How small can a quantum corral be? The Faber–Krahn inequality

Model a corral of iron atoms on Cu(111) as a hard wall, smooth or a convex polygon, around a bounded, connected plane region of area A. Inside, one electron moves in a parabolic band of unknown edge E₀ and unknown mass m > 0. Its ground level is

E = E₀ + ħ²λ/(2m),

where λ is the lowest eigenvalue of −∇² for functions vanishing on the wall. By Rayleigh's principle, λ is the minimum of ∫|∇u|²/∫u² over such functions.

These readings are made up for the exercise, with energies counted from the Fermi level:

Corral 1: circle, R₁ = 3.50 nm, E₁ = −393 meV
Corral 2: circle, R₂ = 7.00 nm, E₂ = −428 meV
Corral 3: unknown shape, E₃ = −415 meV

Their errors are independent, with standard deviations σ(E) = 1 meV and σ(R) = 0.05 nm. We seek m, E₀ and the least area that corral 3 can have. Answer each question before reading on.

1. Rearrange the ground state

The ground state u is positive and real analytic inside; its gradient is bounded and vanishes on a set of zero area. Let μ(t) be the area where u > t. The symmetric decreasing rearrangement u* is the radial function, on the disc of area A, that takes the value t at radius r(t) = √(μ(t)/π).

Predict: what happens to ∫u²?

Write u² as the integral of 2t from 0 to u and exchange the integrations:

∫u² = ∫2t μ(t) dt = ∫u*².

Here and below t runs from 0 to max u. The norm is preserved because u and u* share μ.

2. Compare the gradients

Let P(t) be the length of the contour u = t. The coarea formula gives, with contour integrals defined for almost every t,

−μ′ = ∮ds/|∇u|,  ∫|∇u|² = ∫G dt,  where G = ∮|∇u| ds.

Predict: which two inequalities bound G in terms of μ?

Cauchy–Schwarz gives P² ≤ G·(−μ′), and the isoperimetric inequality gives P² ≥ 4πμ. Hence G ≥ 4πμ/(−μ′).

The slope of u* has magnitude 1/|r′| = 2πr/(−μ′). It is bounded, since −μ′ ≥ 2πr/max|∇u|, so u* is an admissible trial function. Multiplying the slope by the circumference 2πr shows that its G equals 4πμ/(−μ′). This proves the Pólya–Szegő inequality for u:

∫|∇u|² ≥ ∫4πμ/(−μ′) dt = ∫|∇u*|².

Try the construction on the function 1 − x²/a² − y²/b² inside the ellipse where it is positive. Here μ = πab(1 − t), and the rearrangement is 1 − r²/(ab). Both squared norms are πab/3, while the gradient integral goes from π(a/b + b/a) to 2π.

3. Bound the eigenvalue

Predict: what does Rayleigh's principle say about u*?

Its quotient is at most λ and at least the lowest eigenvalue of the disc. A disc of radius R has the ground state J₀(jr/R), where j = 2.405 is the first zero of the Bessel function J₀, and the eigenvalue j²/R². The Faber–Krahn inequality follows:

λ ≥ πj²/A, with equality for the disc.

In three dimensions the argument uses level surfaces and the isoperimetric inequality P³ ≥ 36πμ², with P now an area and μ a volume. The ball has the ground state sin(πr/R)/r, so a region of volume V obeys λ ≥ π²(4π/3)^(2/3)/V^(2/3).

4. Invert the readings

Put K = πj²ħ²/(2m) and xᵢ = 1/(πRᵢ²) for i = 1, 2. The circles obey Eᵢ = E₀ + Kxᵢ, so

K = (E₁ − E₂)/(x₁ − x₂) = 1.80 eV nm²,
m = (π/2)j²ħ²/K,  E₀ = E₂ − Kx₂.

Predict: does E₃ bound the area from above or from below?

Since E₃ − E₀ ≥ K/A, it bounds it from below:

A ≥ A_min = K/(E₃ − E₀).

Equivalently, 1/A_min = wx₁ + (1 − w)x₂, with w = (E₃ − E₂)/(E₁ − E₂) = 0.371.

There is no upper bound. A rectangle with sides a and b has λ = π²(1/a² + 1/b²), which can stay fixed as b grows without limit. A square with the level E₃ has the area (2π/j²)A_min = 79.1 nm².

5. Carry the errors through

Work to first order in the errors. Varying Eᵢ = E₀ + Kxᵢ gives

δE₀ + xᵢδK = εᵢ,  where εᵢ = δEᵢ + 2xᵢKδRᵢ/Rᵢ.

The εᵢ are independent, with variances sᵢ² = σ(E)² + (2xᵢKσ(R)/Rᵢ)², so s₁ = 1.67 meV and s₂ = 1.01 meV. Solving the two equations,

δm/m = −δK/K = −(ε₁ − ε₂)/(E₁ − E₂),
δE₀ = (x₁ε₂ − x₂ε₁)/(x₁ − x₂).

Predict: may the errors of K and E₀ be treated as independent in A_min?

No, both contain ε₁ and ε₂. Vary E₃ = E₀ + K/A_min and use δE₀ + δK/A_min = wε₁ + (1 − w)ε₂:

δA_min/A_min = −[δE₃ − wε₁ − (1 − w)ε₂]/(E₃ − E₀).

The terms δE₃, ε₁ and ε₂ are independent, so their contributions add in quadrature. With one standard deviation, and mₑ the free electron mass, the model's parameters are

m = (0.385 ± 0.021) mₑ,
E₀ = (-439.7 ± 1.5) meV,
A_min = (72.8 ± 3.9) nm².

Within the model, corral 3 encloses at least A_min whatever its shape, and a circle of radius 4.81 nm attains this bound.

The ground level E is plotted against the area A for a circle, a square and a rectangle with b = 2a, all with m = 0.385 mₑ and E₀ = -439.7 meV. The circle's curve, E₀ + K/A, passes through the readings of corrals 1 and 2, and by the Faber–Krahn inequality no shape lies below it. It meets the level E₃ at A_min = 72.8 nm², while the square needs 79.1 nm² to reach that level and the rectangle more still.

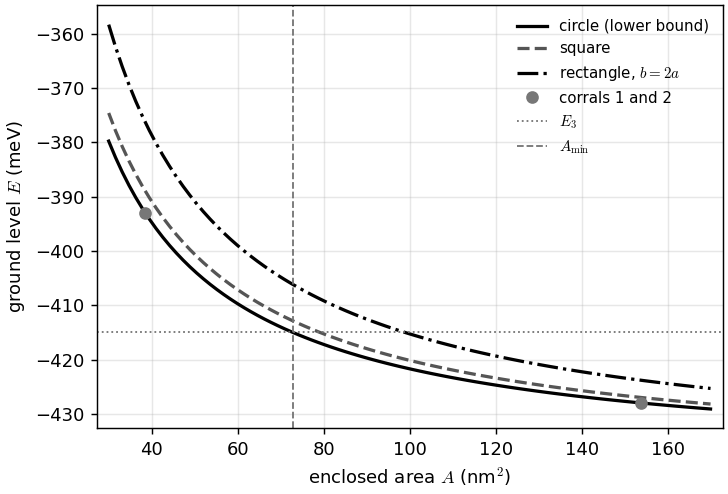

